# When to start averaging a heat-flux simulation

We want the thermal conductivity $\lambda$ of a two-component organic liquid in a closed cell, 10 nm from hot end to cold end, with a 40 K drop. Each run starts uniformly mixed, so the heat flux averaged over the cell first gives the uniform-composition value $\lambda_0$, and it relaxes to $\lambda$ as the species separate. These curves are calculated from diffusion theory and a thermal-noise estimate, with rough inputs typical of such liquids. How much of each 40 ns run should we throw away?

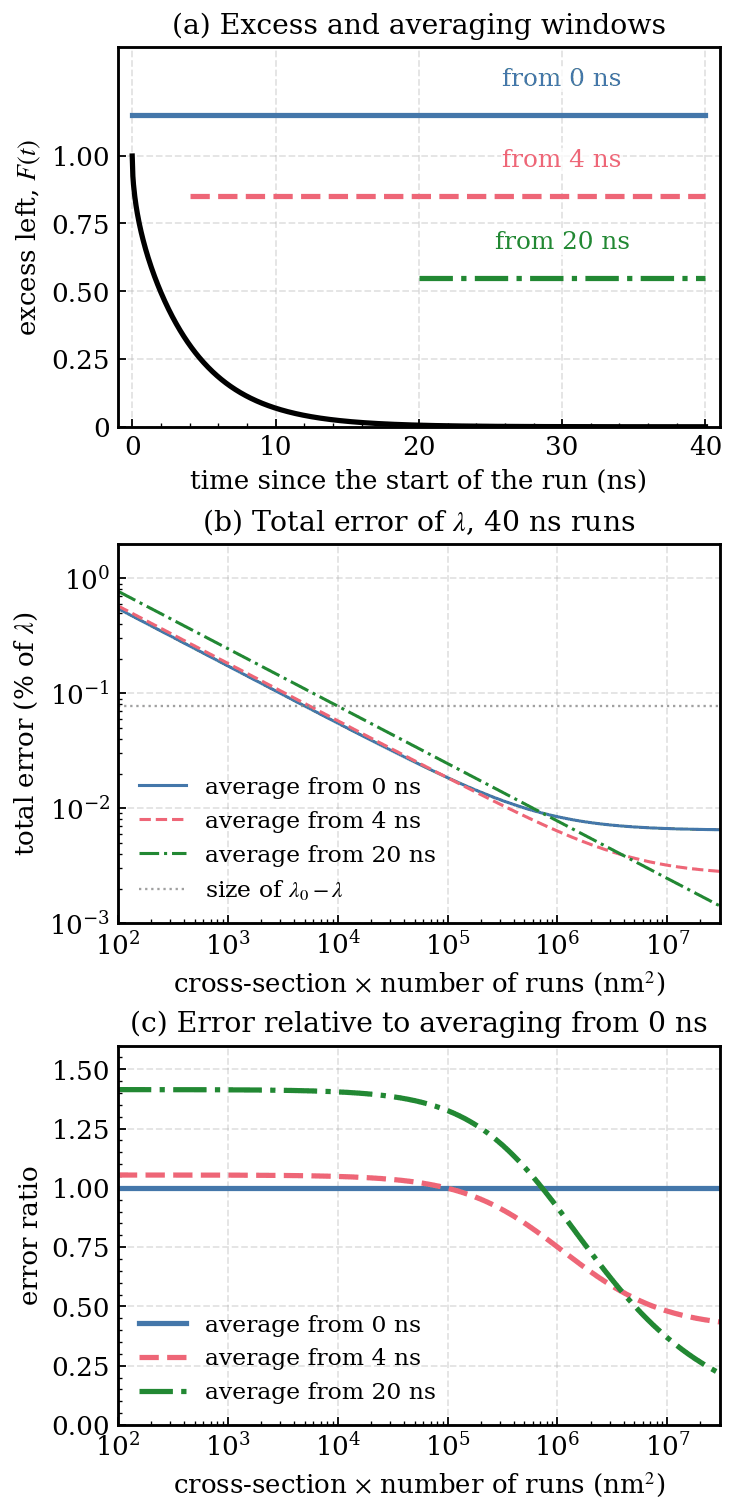

Start at the top. The black curve is the fraction of $\lambda_0-\lambda$ still present, and the coloured bars are our three averaging windows. A later start avoids more of the black curve, but leaves less data to beat down the noise.

Now the left edge of panel (c). A single cell of 10 nm × 10 nm sits here, at 100 nm². Noise is everything, and it goes as one over the square root of the averaging time. Green keeps half the run and pays $\sqrt{40/20}\approx1.41$. Salmon pays only $\sqrt{40/36}\approx1.05$. Blue, which discards nothing, is best.

Repeating independent runs lowers the noise but leaves the bias alone. We can get blue's bias from panel (a): the area under the black curve is about 3.3 ns, spread over 40 ns of averaging. Multiply by the height of the dotted line in (b), 0.077 %:

$$\frac{3.3}{40}\times0.077\,\%\approx0.0064\,\%.$$

Follow blue to the right-hand side of (b), and that is where it levels off.

Before it does, look where blue crosses the dotted line. There the error equals the very difference between the two conductivities, after about fifty runs of our small cell. Even there, keeping the unrelaxed start is the best of the three choices.

Salmon takes over where it dips below 1 in panel (c), near $10^5$ nm², or a thousand runs. It has cut off the tallest part of the black curve for a tenth of the data.

And green? It passes below blue just before $10^6$ nm², but salmon is lower still. Green's turn comes at its crossing with salmon. Read that position, divide by 100 nm² to get the number of runs, and multiply by 40 ns. You will find more than a millisecond of simulated time.

One condition before you choose: the flux here excludes the enthalpy carried by diffusion. If your code records the total energy flux, the starting excess can be many times larger, and discarding the start can pay much sooner.

So: blue for a few runs, salmon for thousands, green for a campaign beyond that last crossing.